## Appendix: Drain turn-on voltage of an unselected floating-gate cell

### Model and conventions

An unselected n-channel NOR cell shares its bit line with a cell being programmed. Its drain is at the bit-line voltage, while its control gate, source and body are grounded. The floating gate holds a charge $Q$, negative for excess electrons. It couples to the control gate, drain, source and body through the capacitances $C_{PP}$, $C_D$, $C_S$ and $C_B$, whose sum is $C_T$.

We take the capacitances and $Q$ to be constant, lump the channel with the grounded body, and set built-in potential offsets to zero. For a control-gate voltage $V_{CG}$ and a drain voltage $V_D$, the floating-gate potential $V_{FG}$ obeys the charge balance

$$Q=C_{PP}(V_{FG}-V_{CG})+C_D(V_{FG}-V_D)+(C_S+C_B)V_{FG},$$

so that

$$V_{FG}=\frac{Q+C_{PP}V_{CG}+C_DV_D}{C_T}. \tag{1}$$

The cell is called on when $V_{FG}$ reaches or exceeds the **floating-gate threshold** $V_T^{FG}$, and off otherwise. Intrinsic drain-induced barrier lowering is neglected, so $V_T^{FG}$ does not depend on $V_D$. The **control-gate threshold** $V_T$ is the value of $V_{CG}$ at which the cell turns on in the limit $V_D\to0$. From Eq. (1),

$$C_{PP}V_T=C_TV_T^{FG}-Q. \tag{2}$$

The erased cell considered here has $V_T=2$ V and sits on a bit line at $V_{BL}=5$ V. The assumed parameters of the model cell are $C_{PP}=0.6$ fF, $C_D=0.15$ fF, $C_S=0.05$ fF, $C_B=0.2$ fF and $V_T^{FG}=1$ V; all numerical results belong to this model. They give $C_T=1.00$ fF and, through Eq. (2), $Q/C_T=-0.20$ V.

### A wrong attempt

The following argument is wrong, and so is its conclusion.

*Step 1.* In Eq. (1), a drain voltage $V_D$ moves the floating gate as far as a control-gate voltage

$$V_{\mathrm{eq}}=\frac{C_D}{C_{PP}}V_D \tag{3}$$

would move it with the drain grounded.

*Step 2.* The transistor conducts at its threshold $V_T^{FG}$, so turn-on is taken to occur at

$$V_{\mathrm{eq}}=V_T^{FG}.\qquad\text{(wrong)} \tag{4}$$

*Step 3.* Solving for the drain voltage gives

$$V_D^{\mathrm{wrong}}=\frac{C_{PP}}{C_D}V_T^{FG}=4.0\ \mathrm{V}.\qquad\text{(wrong)} \tag{5}$$

This is below the bit-line voltage, so the attempt declares the unselected cell on.

### The symptom

Equation (5) does not contain the stored charge: it assigns the same turn-on voltage to an erased and a programmed cell. Yet added electrons lower the floating-gate potential, and the drain must rise further to make up for them. Holding $V_{FG}=V_T^{FG}$ in Eq. (1) requires the turn-on voltage $V_D^{\mathrm{on}}$ to satisfy

$$\frac{\partial V_D^{\mathrm{on}}}{\partial Q}=-\frac{1}{C_D}, \tag{6}$$

whereas Eq. (5) has zero slope.

Substitution confirms the fault. Putting Eq. (5) and $V_{CG}=0$ into Eq. (1), and eliminating $Q$ with Eq. (2), leaves

$$V_{FG}-V_T^{FG}=\frac{C_{PP}}{C_T}\left(V_T^{FG}-V_T\right)=-0.60\ \mathrm{V}.$$

At a true turn-on point this difference vanishes.

### The faulty line

The fault is Eq. (4). The equivalent voltage of Eq. (3) is referred to the control-gate terminal, and must be compared with the threshold defined at that terminal, $V_T$. The quantity $V_T^{FG}$ refers to the internal node. By Eq. (2), the two thresholds are related through the capacitive divider and the stored charge, and Eq. (4) omits both.

### The mended derivation

Impose the turn-on condition on the floating gate itself. With $V_{CG}=0$, Eq. (1) gives

$$\frac{Q+C_DV_D^{\mathrm{on}}}{C_T}=V_T^{FG},\qquad\text{hence}\qquad C_DV_D^{\mathrm{on}}=C_TV_T^{FG}-Q.$$

The last expression equals $C_{PP}V_T$ by Eq. (2). For $V_T>0$, under the premises stated above, the cell is therefore off at zero drain bias and turns on at

$$\boxed{V_D^{\mathrm{on}}=V_T\,\frac{C_{PP}}{C_D}} \tag{7}$$

The stored charge enters through $V_T$. Since $\partial V_T/\partial Q=-1/C_{PP}$, Eq. (7) has the slope demanded by Eq. (6).

### Size of the error

The wrong and mended results stand in the ratio $V_T^{FG}/V_T=0.50$.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Turn-on voltage (V) | 4.0 | 8.0 |
| Turn-on voltage minus $V_{BL}$ (V) | -1.0 | 3.0 |
| Predicted state of the cell | on | off |

By Eq. (2), the shortfall splits into two terms:

$$V_D^{\mathrm{on}}-V_D^{\mathrm{wrong}}=\frac{C_T-C_{PP}}{C_D}V_T^{FG}-\frac{Q}{C_D}.$$

The omitted divider contributes 2.67 V and the omitted charge 1.33 V, for a total of 4.00 V. The error reverses the verdict: on the programming bit line, Eq. (1) puts the floating gate at 0.55 V, which is 0.45 V below its threshold.

Equation (7) also sets the lower limit on the erased threshold. The unselected cell stays off provided that

$$V_T>\frac{C_D}{C_{PP}}V_{BL}=1.25\ \mathrm{V},$$

and the erased cell clears this limit by 0.75 V.

The plot below shows both turn-on voltages as the stored charge varies $V_T$, with the capacitances fixed ($C_{PP}/C_D=4.0$) and $V_T^{FG}=1$ V. The mended result rises in proportion to $V_T$ and crosses the bit-line voltage at $V_T=1.25$ V, above which the cell stays off. The wrong result remains at 4.0 V, below the bit line whatever the charge, and agrees with Eq. (7) only at $V_T=V_T^{FG}$.

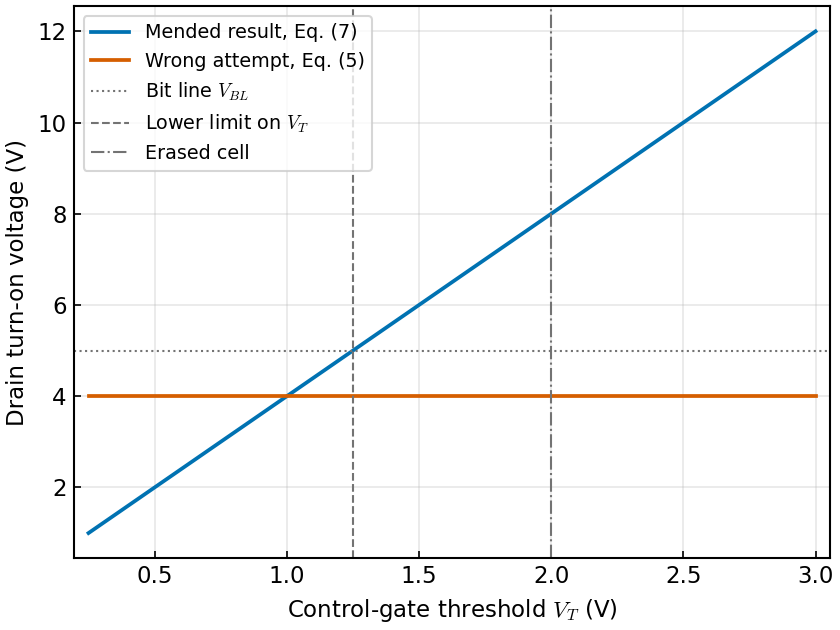

